Dear colleague,

Take nonrelativistic electrons of density n at zero temperature, on a rigid, uniform, neutralizing background. I compare states of uniform density and uniform spin polarization ζ = (n↑ − n↓)/n, where ↑ labels electrons whose magnetic moment μ_B points along the applied field B. The field couples to the spins and not to the orbital motion, and magnetic forces between electrons are left out. Energies are in hartrees and lengths in Bohr radii, except that formulas containing μ_B are in SI units. The density parameter rₛ and the Fermi wave number k_F of the unpolarized gas are defined by

n = 3/(4πrₛ³) = k_F³/(3π²),

so that k_F = 1/(a rₛ), with a = (4/(9π))^(1/3) = 0.5211.

The electrostatic energy of the mean density cancels against the background, and the energy per electron is ε = t + ε_x + ε_c. Here t and ε_x are the kinetic and exchange energies of the determinant that fills one Fermi sphere for each spin, and the correlation energy ε_c is the remainder. "Exchange-only" means ε_c = 0. The local spin density approximation takes ∫ n(ε_x + ε_c) d³r, with the local n and ζ, as its exchange-correlation energy, so what follows is also its prediction for uniform states.

Problem 1. Express the volume susceptibility χ = μ₀ dM/dB of the unpolarized gas at B = 0 through ε(ζ).

Solution. The magnetization is M = nμ_Bζ, and the field adds −μ_B Bζ to the energy per electron. Reversing all spins leaves ε unchanged, so ε is even in ζ. I take it to be twice differentiable at ζ = 0, where its curvature K is the spin stiffness. To second order you must minimize

ε(0) + Kζ²/2 − μ_B Bζ.

For K > 0 the minimum lies at ζ = μ_B B/K, which gives

χ = μ₀nμ_B²/K.   (1)

For K < 0 the unpolarized state is a local maximum and is unstable against a small polarization.

Problem 2. Find t(ζ) and the susceptibility χ₀ of noninteracting electrons.

Solution. The two spins fill spheres of radii k_σ = k_F(1 ± ζ)^(1/3). Integrating k²/2 over one sphere with the measure d³k/(2π)³ gives the energy per volume k_σ⁵/(20π²). Add the two spins and divide by n:

t = (3/10) k_F² f(ζ),   f(ζ) = [(1 + ζ)^(5/3) + (1 − ζ)^(5/3)]/2.

Since f″(0) = 10/9, the kinetic stiffness is K₀ = k_F²/3 = 2E_F/3, where E_F = k_F²/2 is the Fermi energy. Equation (1) then gives the Pauli susceptibility

χ₀ = 3μ₀nμ_B²/(2E_F).   (2)

Problem 3. Find ε_x(ζ) and its contribution to the stiffness.

Solution. Exchange couples electrons of equal spin. For one spin its energy per volume is

−(1/2) ∫∫ [4π/|k − k′|²] d³k d³k′/(2π)⁶,

with both wave vectors inside the sphere of radius k_σ. Integrating 1/|k − k′|² over both directions gives (8π²/(kk′)) ln|(k + k′)/(k − k′)|, where k and k′ now denote magnitudes. The integrand is symmetric, so take twice the region k′ < k and put k′ = sk. The energy per volume becomes

−(1/(2π³)) ∫ k³ dk ∫ s ln[(1 + s)/(1 − s)] ds,

with k running from 0 to k_σ and s from 0 to 1. Expanding the logarithm turns the s integral into the sum of 2/[(2j + 1)(2j + 3)] over j = 0, 1, 2, …, which telescopes to 1. One spin therefore contributes −k_σ⁴/(8π³). Adding both and dividing by n,

ε_x = −(3/(4π)) k_F g(ζ),   g(ζ) = [(1 + ζ)^(4/3) + (1 − ζ)^(4/3)]/2.

Since g″(0) = 4/9, exchange contributes −k_F/(3π) to the stiffness. It is negative, so exchange favours polarization.

Problem 4. Find χ₀/χ with correlation included, and locate the exchange-only divergence.

Solution. Define the correlation stiffness α_c(rₛ) as ∂²ε_c/∂ζ² at ζ = 0, in hartrees. The three curvatures add:

K = k_F²/3 − k_F/(3π) + α_c.

By (1), χ₀/χ = K/K₀. Substituting k_F = 1/(a rₛ),

χ₀/χ = 1 − a rₛ/π + 3a²rₛ²α_c(rₛ).   (3)

Write x = a rₛ/π = 1/(πk_F). The exchange-only enhancement is χ/χ₀ = 1/(1 − x), which diverges at x = 1, that is, at

rₛ = π/a = 6.03.

Problem 5. The stiffness tests small polarizations. Find the exchange-only state of lowest energy at B = 0 on the whole interval 0 ≤ ζ ≤ 1.

Solution. Problems 2 and 3 give

ε(ζ) − ε(0) = k_F² {(3/10)[f(ζ) − 1] − (3/4) x [g(ζ) − 1]}.   (4)

With u = (1 + ζ)^(1/3) and v = (1 − ζ)^(1/3), the slope factorizes:

dε/dζ = (k_F²/4)(u − v)(u + v − 2x).

For ζ > 0 the factor u − v is positive. The sum u + v has the negative derivative (1/u² − 1/v²)/3, and it falls from 2 at ζ = 0 to 2^(1/3) at ζ = 1. You therefore have three cases.

For x ≤ 2^(−2/3), or rₛ ≤ 3.80, the energy rises throughout the interval.

For 2^(−2/3) < x < 1 it rises to one maximum and then falls, so both ends are local minima.

For x ≥ 1 it falls throughout.

In none of them is there a minimum at partial polarization, and it suffices to compare the ends. With f(1) = 2^(2/3) and g(1) = 2^(1/3),

ε(1) − ε(0) = (3/4) k_F² (2^(1/3) − 1)(x₁ − x),   (5)

where x₁ = (2/5)(2^(1/3) + 1) = 0.904. The two energies cross at

rₛ = πx₁/a = 5.45.

There the lowest state jumps from ζ = 0 to ζ = 1, which is a first-order transition. Because x₁ < 1, the jump comes before the divergence as the gas is diluted, while χ/χ₀ still has the finite value 10.4. Between rₛ = 5.45 and 6.03 the unpolarized gas is metastable within our family of states, and the divergence marks the end of that metastability.

Problem 6. Find a size of α_c that suffices to remove both instabilities. For finite ζ, assume as a model that correlation has the spin dependence of exchange:

ε_c(rₛ, ζ) − ε_c(rₛ, 0) = (9/4) α_c(rₛ) [g(ζ) − 1].

Solution. The factor 9/4 makes the curvature at ζ = 0 equal to α_c, as its definition requires. Adding this term to (4) leaves the form of (4) intact, with x replaced by

y = x − 3π²α_c x².

At each rₛ the three cases of Problem 5 and equation (5) thus hold with y in place of x, and (3) reads χ₀/χ = 1 − y. For α_c > 0, complete the square:

y = 1/(12π²α_c) − 3π²α_c [x − 1/(6π²α_c)]² ≤ 1/(12π²α_c).

It follows that y < 1, and χ is finite and positive, at any density where

α_c > 1/(12π²) = 0.00844 hartree.

This condition concerns the curvature alone and does not depend on the assumed shape in ζ. Within the model, y < x₁, and the unpolarized state is the lowest, at any density where

α_c > 1/(12π²x₁) = 0.00934 hartree = 0.254 eV.   (6)

Since x₁ < 1, condition (6) excludes both instabilities.

Problem 7. Take the metallic range to be 2 ≤ rₛ ≤ 7, which contains both exchange-only thresholds. On this range complete the model by

α_c = A/(1 + rₛ/r₀),

with the assumed parameters A = 0.05 hartree and r₀ = 3. Does either instability survive?

Solution. This α_c decreases with rₛ, so its smallest value in the range is at the upper end, where it is 0.0150 hartree. That exceeds the bound (6). The model gas is therefore unpolarized, with finite χ, throughout the metallic range. At the former jump, (3) gives χ/χ₀ = 1.90, and at the former divergence it gives χ/χ₀ = 2.03.

The exchange-only gas and the model gas are compared in the plot through χ₀/χ of the unpolarized state, from (3), across the metallic range, with A = 0.05 hartree and r₀ = 3 held fixed. The exchange-only line falls to the level 1 − x₁ = 0.096, where the lowest state jumps to ζ = 1, at rₛ = 5.45, and to zero, where χ diverges, at rₛ = 6.03. With model correlation the curve bends away from both levels and is still at 0.44 when you reach rₛ = 7.

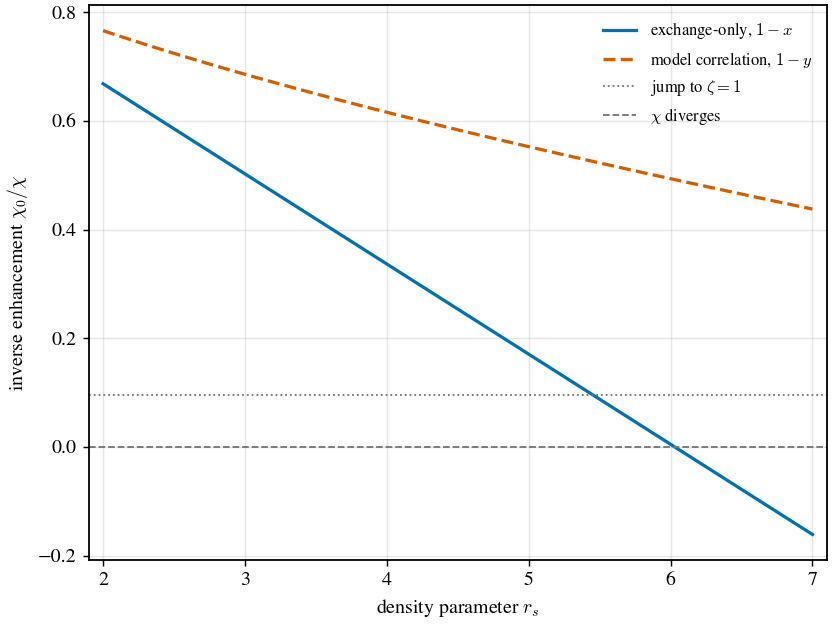

Problem 8. Represent the conduction electrons of aluminium by the uniform gas at rₛ = 2.07. Find χ and test the stability of the unpolarized state. Then find how χ responds when you apply a hydrostatic pressure P at a fixed number of electrons.

Solution. The density is n = 1.82 × 10²⁹ m⁻³ and the Fermi energy is E_F = 11.7 eV. The exchange term in (3) is x = 0.343. The model of Problem 7 gives α_c = 0.0296 hartree, so the correlation term is 3a²rₛ²α_c = 0.103 and y = 0.240. Equations (2) and (3) give these SI volume susceptibilities:

Noninteracting: χ₀ = 1.57 × 10⁻⁵.
Exchange-only: χ/χ₀ = 1.52, χ = 2.39 × 10⁻⁵.
With model correlation: χ/χ₀ = 1.32, χ = 2.07 × 10⁻⁵.

Both x and y lie below 2^(−2/3) = 0.630, so in either treatment the energy rises all the way from ζ = 0 to ζ = 1, and no polarized state is even metastable. By (5), full polarization costs 2.56 eV per electron in the exchange-only gas and 3.03 eV with model correlation. To reach the exchange-only jump you would have to expand the volume by a factor of 18.3.

Under a small pressure, each length of a cubic crystal, and hence rₛ, changes by the fraction −P/(C₁₁ + 2C₁₂). For this strain I use the compiled room-temperature elastic constants of aluminium listed by Blaschke, C₁₁ = 106.75 GPa and C₁₂ = 60.41 GPa. Equation (2) makes χ₀ proportional to 1/rₛ, and χ = χ₀/(1 − y), so at P = 0

d(ln χ)/dP = [1 − rₛ(dy/drₛ)/(1 − y)]/(C₁₁ + 2C₁₂).

For noninteracting electrons y = 0, and the coefficient is 0.00439 GPa⁻¹. In the exchange-only gas y = rₛ dy/drₛ = x, and it is 0.00210 GPa⁻¹. With model correlation,

rₛ dy/drₛ = x − 3a²rₛ²α_c [2 − rₛ/(r₀ + rₛ)] = 0.179,

and the coefficient is 0.00336 GPa⁻¹.

At the density of aluminium, exchange thus raises the susceptibility of the uniform gas and lowers its pressure coefficient. The model correlation undoes part of each change and leaves you a paramagnet with 1.32 times the Pauli susceptibility.